Problem. A coordinate x of mass M moves in a confining polynomial potential V(x) at inverse temperature β = 1/(k_B T). Bound its free energy F with a Gaussian trial action, evaluate the bound for V = gx⁴ (g > 0) at T = 0, and apply it to a model of the soft mode of SrTiO₃. The attempt in part 1 is wrong; the correct solution is in part 4.

Conventions. The partition function is Z = exp(−βF) = ∫Dx exp(−S/ħ), taken over paths periodic in imaginary time τ, with

S = ∫ [Mẋ²/2 + V(x)] dτ, 0 ≤ τ ≤ βħ.

The trial action Sₜ has the same kinetic term and the potential Vₜ = MΩ²(x − x̄)²/2, with free parameters x̄ and Ω > 0. Brackets ⟨…⟩ denote averages with the weight exp(−Sₜ/ħ). At each τ the coordinate is then Gaussian with mean x̄ and variance s. The trial free energy and the variance are those of a harmonic oscillator:

Fₜ = β⁻¹ ln[2 sinh(βħΩ/2)], s = (ħ/(2MΩ)) coth(βħΩ/2). (1)

Since Z = Zₜ⟨exp[−(S − Sₜ)/ħ]⟩ and both actions are real, Jensen's inequality gives

F ≤ W = Fₜ + ⟨S − Sₜ⟩/(βħ). (2)

The Gaussian fourth moment is

⟨x⁴⟩ = x̄⁴ + 6x̄²s + 3s². (3)

The energy unit of the quartic problem is η = (għ⁴/M²)^(1/3). The subscript w marks results of the wrong attempt.

1. The wrong attempt

The attempt cancels the kinetic terms and writes

⟨S − Sₜ⟩ = βħ⟨V⟩, so W_w = Fₜ + ⟨V⟩. (4, wrong)

At T = 0, equation (1) gives Fₜ = ħΩ/2 and s = ħ/(2MΩ). For V = gx⁴ the moment (3) is least at x̄ = 0, which leaves

W_w = ħΩ/2 + 3għ²/(4M²Ω²).

Setting the derivative with respect to Ω to zero gives

Ω_w³ = 3għ/M², W_w = (3/4)ħΩ_w = 1.082 η. (5, wrong)

The attempt offers this as the best Gaussian bound on the ground-state energy E₀.

2. The symptom

Apply the same recipe to V = Mω²x²/2. The trial family contains this potential, and for Ω = ω, x̄ = 0 the difference S − Sₜ vanishes. A correct use of (2) must therefore return Ω = ω and W = ħω/2 at T = 0. Equation (4) gives instead

W_w = (ħ/2)[Ω + ½ω²/Ω],

whose minimum lies at Ω = ω/√2 and equals ħω/√2. The recipe misses the energy of the harmonic oscillator by a factor √2.

Checking that the answer lies above E₀ would not expose the slip. As part 3 shows, W_w exceeds W by a positive term, so it too lies above E₀.

3. The faulty line

The fault is in (4). The kinetic terms cancel, but the trial potential remains:

S − Sₜ = ∫ [V − Vₜ] dτ, with ⟨Vₜ⟩ = MΩ²s/2.

Fₜ already contains the energy of the trial spring, and (4) fails to subtract it. Thus W_w = W + MΩ²s/2.

At T = 0, Fₜ = ħΩ/2 consists of the kinetic energy ħΩ/4 = ħ²/(8Ms) and an equal trial potential energy. Keeping both doubles the kinetic energy at given s. At T = 0 the attempt therefore finds the variance and energy that belong to a particle of mass M/2.

4. The mended derivation

Equation (2) becomes

F ≤ W = Fₜ + ⟨V⟩ − MΩ²s/2. (6)

A Gaussian average obeys ∂⟨V⟩/∂x̄ = ⟨V′⟩ and ∂⟨V⟩/∂s = ⟨V″⟩/2, and (1) gives dFₜ/dΩ = MΩs. Hence

∂W/∂x̄ = ⟨V′⟩,

∂W/∂Ω = MΩs + (⟨V″⟩/2)(ds/dΩ) − MΩs − (MΩ²/2)(ds/dΩ) = ½(⟨V″⟩ − MΩ²) ds/dΩ.

Both 1/Ω and the hyperbolic cotangent in (1) decrease with Ω, so ds/dΩ < 0. The optimum therefore obeys

⟨V′⟩ = 0, MΩ² = ⟨V″⟩, (7)

with the averages taken over a Gaussian of the variance s in (1). For the harmonic potential, (7) gives Ω = ω and W = F at every temperature, which removes the symptom.

For V = gx⁴ at T = 0, again x̄ = 0, and

W = ħΩ/4 + 3għ²/(4M²Ω²).

Its minimum lies at Ω = Ω₀, where

Ω₀³ = 6għ/M², E₀ ≤ (3/8)ħΩ₀ = 0.6814 η. (8)

For ħ = M = 1 this reads Ω₀³ = 6g and E₀ ≤ (3/8)(6g)^(1/3).

Diagonalising the Hamiltonian in the 30 lowest even states of an oscillator of frequency 2η/ħ gives E₀ = 0.6680 η; 20 states give the same figures. The bound (8) lies 2.0 % above this value, and the wrong answer (5) lies 62 % above it. The slip multiplies the frequency by 2^(−1/3), the variance by 2^(1/3) and the energy by 2^(2/3).

The bound on the ground-state energy of V = gx⁴ is plotted against the trial frequency, at T = 0 and x̄ = 0, for the mended and the wrong expression. The mended W comes close to E₀ at its minimum, ħΩ₀ = 1.82 η. The wrong W_w lies higher by the unsubtracted spring energy ħΩ/4, which grows with Ω and so also moves the minimum down in frequency, to ħΩ_w = 1.44 η.

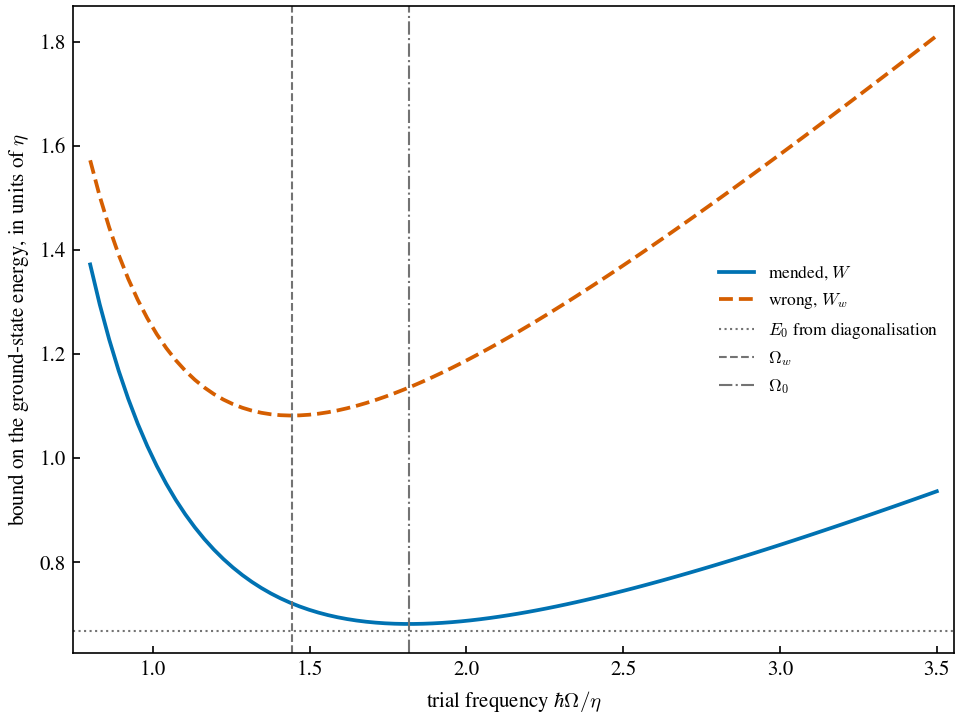

5. Size of the error for the soft mode

Model. Each cubic cell of edge a holds one polar coordinate xᵢ with mass M, charge q and potential gxᵢ⁴. Distinct cells interact through −½ Σ Jᵢⱼxᵢxⱼ, with Σⱼ Jᵢⱼ = J > 0 for every i. A uniform macroscopic field ℰ adds −qℰxᵢ, and the mode's polarisation is qx̄/a³.

The assumed parameters are M = 50 amu, g = 10 eV/Å⁴ and J = 0.65 eV/Å². The compiled values for SrTiO₃ are a = 3.905 Å (Zhang 2017) and the static dielectric constant ε = 310 (Hong 2013), both at room temperature, and the high-frequency constant ε∞ = 5.2 (Pishtshev 2010; temperature not stated). Room temperature is taken as 300 K, and M, g, J, q, a and ε∞ are assumed independent of temperature. The results below are the model's.

Give every cell an independent trial oscillator with the same x̄ and Ω. The bound per cell is (6) plus −Jx̄²/2 − qℰx̄, and its stationary points obey

4gx̄³ + 12gsx̄ − Jx̄ = qℰ, MΩ² = 12g(x̄² + s). (9)

Phase. Define s₀ = ħ/(2MΩ₀) and κ₀ = MΩ₀² = 12gs₀ = 0.670 eV/Å². Without fluctuations (s = 0) and without field, the energy gx̄⁴ − Jx̄²/2 has polar minima at x̄² = J/(4g). With fluctuations, a solution of (9) with x̄ ≠ 0 and ℰ = 0 requires J = 8gs + MΩ²/3. Equation (1) implies MΩ² ≥ ħ²/(4Ms²), so with u = s/s₀ such a solution needs

J ≥ κ₀(2u + 1/u²)/3 ≥ κ₀,

the last step being the inequality of arithmetic and geometric means. The assumed J is below κ₀, so no polar solution exists, even at T = 0. Within this variational treatment zero-point motion makes the model a quantum paraelectric.

Response. The variance depends on x̄ through x̄², so it is unchanged to first order in ℰ. Then (9) gives x̄ = qℰ/K, and

K = 12gs − J, ε = ε∞ + q²/(ε₀a³K), (10)

where ε₀ is the vacuum permittivity. At x̄ = 0 the second equation of (9) reads (Ω/Ω₀)³ = coth(βħΩ/2). At 300 K its root is Ω = 1.63 Ω₀, giving K = 1.13 eV/Å². Matching the compiled ε fixes q = 10.6 elementary charges, which is used in both columns below.

The omitted term does not depend on x̄, so the wrong attempt also leads to (10), but with s = 2^(1/3)s₀ at T = 0.

Quantity at T = 0: mended | wrong
ħΩ in meV: 7.49 | 5.94
Energy per cell in meV: 2.81 | 4.46
√s in Å: 0.0747 | 0.0839
K in eV/Å²: 0.0202 | 0.194
ε: 1.71 × 10⁴ | 1770

The slip raises 12gs, and with it the coupling J at which K vanishes, by 26 %. Because K is the difference of two nearly equal terms, this becomes a factor

K_w/K = (2^(1/3)κ₀ − J)/(κ₀ − J) = 9.6

in the stiffness. The wrong attempt underestimates the soft-mode contribution ε − ε∞ at T = 0 by the same factor.